# Minimum wordline pulse for writing a resistively modelled SRAM cell

## Statement

**Model and conventions.** Voltages are measured from ground. The storage node Q holds a 1, so its voltage starts at $V(0)=V_{DD}$. It has a constant capacitance $C$ to ground and is tied to the supply by a linear pull-up resistance $R_p$. The wordline pulse is an ideal switch: for $0\le t\le t_w$ a linear access resistance $R_a$ connects Q to a bitline held at 0, and at later times this path is open.

The opposite inverter responds without delay and has the trip voltage $V_m$, with $0<V_m<V_{DD}$. While $V>V_m$, it keeps the pull-up of Q conducting. When $V\le V_m$, the pull-up is disconnected and a pull-down resistance $R_d$ connects Q to ground. No other current enters Q. All resistances and $C$ are positive and finite. A write succeeds if Q settles at 0 after the pulse.

**Result.** Define

$$V_f=V_{DD}\frac{R_a}{R_a+R_p},\qquad \tau=C\,\frac{R_aR_p}{R_a+R_p}.$$

A pulse of finite width can write the cell if and only if $V_m>V_f$. It then succeeds exactly when $t_w\ge T$, where

$$T=\tau\ln\frac{V_{DD}-V_f}{V_m-V_f}.$$

Problems 1 and 2 prove this result. Problem 3 finds how $T$ depends on the resistances, Problem 4 adds a bitline error, and Problem 5 applies the formulas to a cell with one fin per transistor.

## Problem 1: The falling node

Find $V(t)$ during the pulse, as long as the pull-up conducts.

### Solution

**Answer.**

$$V(t)=V_f+(V_{DD}-V_f)\,e^{-t/\tau}.$$

**Proof.** The pull-up delivers the current $(V_{DD}-V)/R_p$ to Q, and the access path removes $V/R_a$. Charge conservation gives

$$C\frac{dV}{dt}=\frac{V_{DD}-V}{R_p}-\frac{V}{R_a}
=\frac{V_{DD}}{R_p}-V\,\frac{R_a+R_p}{R_aR_p}.$$

The right side vanishes at $V=V_{DD}R_a/(R_a+R_p)=V_f$. Dividing by $C$ therefore turns the equation into

$$\frac{dV}{dt}=-\frac{V-V_f}{\tau}.$$

The difference $V-V_f$ decays exponentially with time constant $\tau$. Its initial value is $V_{DD}-V_f$, which gives the answer.

Since $V_{DD}>V_f$, the voltage falls strictly and approaches $V_f$ from above without reaching it at any finite time.

## Problem 2: The shortest successful pulse

Show that $V_m>V_f$ is necessary and sufficient for a write by a finite pulse, and find the shortest such pulse.

### Solution

**Answer.** The shortest pulse is the $T$ stated above. The write condition can also be put as

$$\frac{R_a}{R_p}<\frac{V_m}{V_{DD}-V_m}.$$

**Proof.** Suppose first that $V_m\le V_f$. By Problem 1, $V(t)>V_f\ge V_m$ at every finite time, so the inverter does not trip. When the pulse ends at a voltage $V_1=V(t_w)$, the pull-up alone acts on Q, and with $t'=t-t_w$

$$V=V_{DD}-(V_{DD}-V_1)\,e^{-t'/(R_pC)}.$$

The node returns to $V_{DD}$ and the write fails.

Now suppose that $V_m>V_f$. The strictly falling $V(t)$ crosses $V_m$ once. Setting $V(T)=V_m$ gives

$$e^{-T/\tau}=\frac{V_m-V_f}{V_{DD}-V_f},$$

and the logarithm yields $T$. Two cases remain.

- If $t_w<T$, the pulse ends with $V_1>V_m$. The recovery just described restores the 1.
- If $t_w\ge T$, the inverter trips at $T$. From then on Q is connected to ground through $R_d$ and, while the pulse lasts, to the grounded bitline through $R_a$. Both paths discharge Q, so $V$ stays below $V_m$ after the trip and tends to 0.

Finally, $V_m>V_f$ means $V_m(R_a+R_p)>V_{DD}R_a$, or $V_mR_p>(V_{DD}-V_m)R_a$. This is the ratio condition.

## Problem 3: Dependence on the resistances

Let $r=R_a/R_p$ and $m=V_m/V_{DD}$. Express $T$ through these ratios. With $C$, $V_{DD}$ and $V_m$ fixed, determine how $T$ changes with $R_a$ and $R_p$, and find the largest access resistance that a given pulse $t_w$ tolerates.

### Solution

**Answer.** For $r<m/(1-m)$,

$$T=\frac{CR_a}{1+r}\,\ln\frac{1}{m-r(1-m)}.$$

1. $T$ rises with $R_a$ and falls with $R_p$.
2. $T/R_a$ also rises with $R_a$ at fixed $R_p$. Dividing $R_a$ by $k>1$ thus divides $T$ by more than $k$.
3. The largest tolerated access resistance is $R_a^{\max}=r^*R_p$, where $r^*$ is the single root in $0<r<m/(1-m)$ of

$$\frac{r}{1+r}\,\ln\frac{1}{m-r(1-m)}=\frac{t_w}{CR_p}.$$

**Proof.** With $V_f=V_{DD}\,r/(1+r)$,

$$V_{DD}-V_f=\frac{V_{DD}}{1+r},\qquad
V_m-V_f=V_{DD}\,\frac{m-r(1-m)}{1+r},\qquad
\tau=\frac{CR_a}{1+r}.$$

Inserting these in $T$ gives the ratio form.

For the trends, separate the variables in the node equation. The net discharge current is positive for $V>V_f$, so

$$T=C\int_{V_m}^{V_{DD}}\frac{dV}{V/R_a-(V_{DD}-V)/R_p}.$$

Raising $R_a$ lowers the denominator at each $V$ in the range. Raising $R_p$ increases it at each $V<V_{DD}$. This proves item 1.

Dividing by $R_a$ gives

$$\frac{T}{R_a}=C\int_{V_m}^{V_{DD}}\frac{dV}{V-(R_a/R_p)(V_{DD}-V)}.$$

The integrand rises with $R_a$ at each $V<V_{DD}$, which proves item 2.

For item 3, write $R_a=rR_p$ in the ratio form and set $T=t_w$. As $r\to0$, the left side of the root equation tends to 0. As $r\to m/(1-m)$, its prefactor tends to $m$ and its logarithm grows without bound. The left side is continuous and, by item 1, strictly rising. It therefore takes each positive value once. Smaller access resistances give $T<t_w$, and larger ones give $T>t_w$ or violate the write condition.

A finite pulse thus sets a stricter limit on $R_a$ than the condition $V_m>V_f$ does.

## Problem 4: A bitline that is not fully at ground

The bitline is held at a constant error voltage $V_b\ge0$ during the pulse. Find the new minimum pulse $T_b$ and the range of $V_b$ in which a write remains possible.

### Solution

**Answer.**

$$T_b=\tau\ln\frac{V_{DD}-V_{fb}}{V_m-V_{fb}},\qquad
V_{fb}=\frac{V_{DD}R_a+V_bR_p}{R_a+R_p},$$

provided that

$$V_b<V_b^{\max}=V_m-(V_{DD}-V_m)\frac{R_a}{R_p}.$$

Within this range $T_b$ rises with $V_b$.

**Proof.** The access current becomes $(V-V_b)/R_a$, so

$$C\frac{dV}{dt}=\frac{V_{DD}-V}{R_p}-\frac{V-V_b}{R_a}.$$

The coefficient of $V$ is unchanged, and so is $\tau$. The right side now vanishes at $V_{fb}$. The steps of Problems 1 and 2 give $T_b$, with the condition $V_m>V_{fb}$. Multiplying that condition by $R_a+R_p$ and solving for $V_b$ gives the stated limit.

The limit implies $V_b<V_m$. After the trip, Q moves toward $V_bR_d/(R_a+R_d)$ while the pulse lasts. This target lies below $V_m$, so the inverter does not trip back. After the pulse, $R_d$ takes Q to 0.

In the integral for the crossing time, the discharge current is now $(V-V_b)/R_a-(V_{DD}-V)/R_p$. It decreases as $V_b$ rises, so $T_b$ increases.

## Problem 5: A FinFET cell with one fin per transistor

A model high-density cell has one fin in each transistor and runs at $V_{DD}=$ 0.7 V. Its assumed parameters are $R_a=$ 12 kΩ, $R_p=$ 30 kΩ, $C=$ 0.2 fF and $V_m=$ 0.35 V. Find

- (a) the minimum pulse;
- (b) the largest $R_a$ that a pulse of 4 ps tolerates, with the other parameters fixed;
- (c) the minimum pulse for an assumed bitline error of 0.05 V;
- (d) the minimum pulse if a second, identical access fin is placed in parallel and $C$ is assumed unchanged.

### Solution

**Answer.** The results belong to the model cell with the assumed parameters.

| Case | Result |
|---|---|
| (a) Minimum pulse, bitline at 0 | 2.06 ps |
| (b) Largest access resistance | 19.2 kΩ |
| (c) Minimum pulse with bitline error | 2.40 ps |
| (d) Minimum pulse with two access fins | 0.916 ps |

**Proof.** (a) The voltage divider and the time constant are

$$V_f=V_{DD}\frac{R_a}{R_a+R_p}=\text{0.200 V},\qquad
\tau=C\frac{R_aR_p}{R_a+R_p}=\text{1.71 ps}.$$

Since $V_f<V_m$, the cell can be written. The logarithm is 1.20, and its product with $\tau$ is $T=$ 2.06 ps. This is the time for which the access path must conduct.

(b) Here $m=$ 0.500 and $t_w/(CR_p)=$ 0.667. The root equation of Problem 3 gives $r^*=$ 0.639, hence $R_a^{\max}=r^*R_p=$ 19.2 kΩ. The write condition by itself would require $R_a<R_pV_m/(V_{DD}-V_m)=$ 30 kΩ. An access resistance between these two values permits a write by a longer pulse, but not by this one.

The minimum pulse $T$ is compared with the available pulse of 4 ps as $R_a$ varies, with the bitline at 0 and $R_p=$ 30 kΩ, $C=$ 0.2 fF, $V_{DD}=$ 0.7 V and $V_m=$ 0.35 V held fixed. The two are equal at $R_a^{\max}$, and only smaller access resistances leave time to spare. Beyond this point $T$ climbs ever more steeply as $R_a$ approaches the 30 kΩ limit of the write condition.

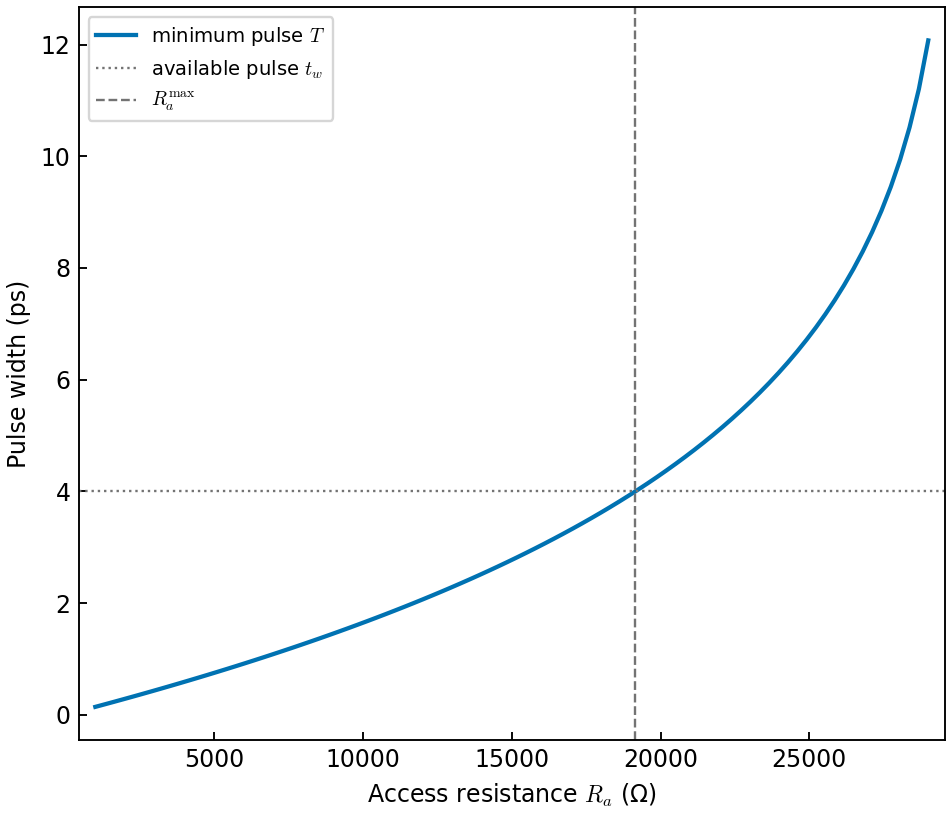

(c) The error raises the final voltage to $V_{fb}=$ 0.236 V, which is still below $V_m$. The formula of Problem 4 gives $T_b=$ 2.40 ps. The pulse of part (b) is longer than this and still writes the cell. At the limit $V_b^{\max}=$ 0.210 V and above it, no finite pulse does.

(d) Two identical fins in parallel have the resistance $R_a/2$. Inserting it in the ratio form gives 0.916 ps. The minimum pulse shrinks by the factor 2.25, which exceeds 2 as item 2 of Problem 3 requires: the second fin doubles the access conductance and also lowers the voltage toward which the node falls.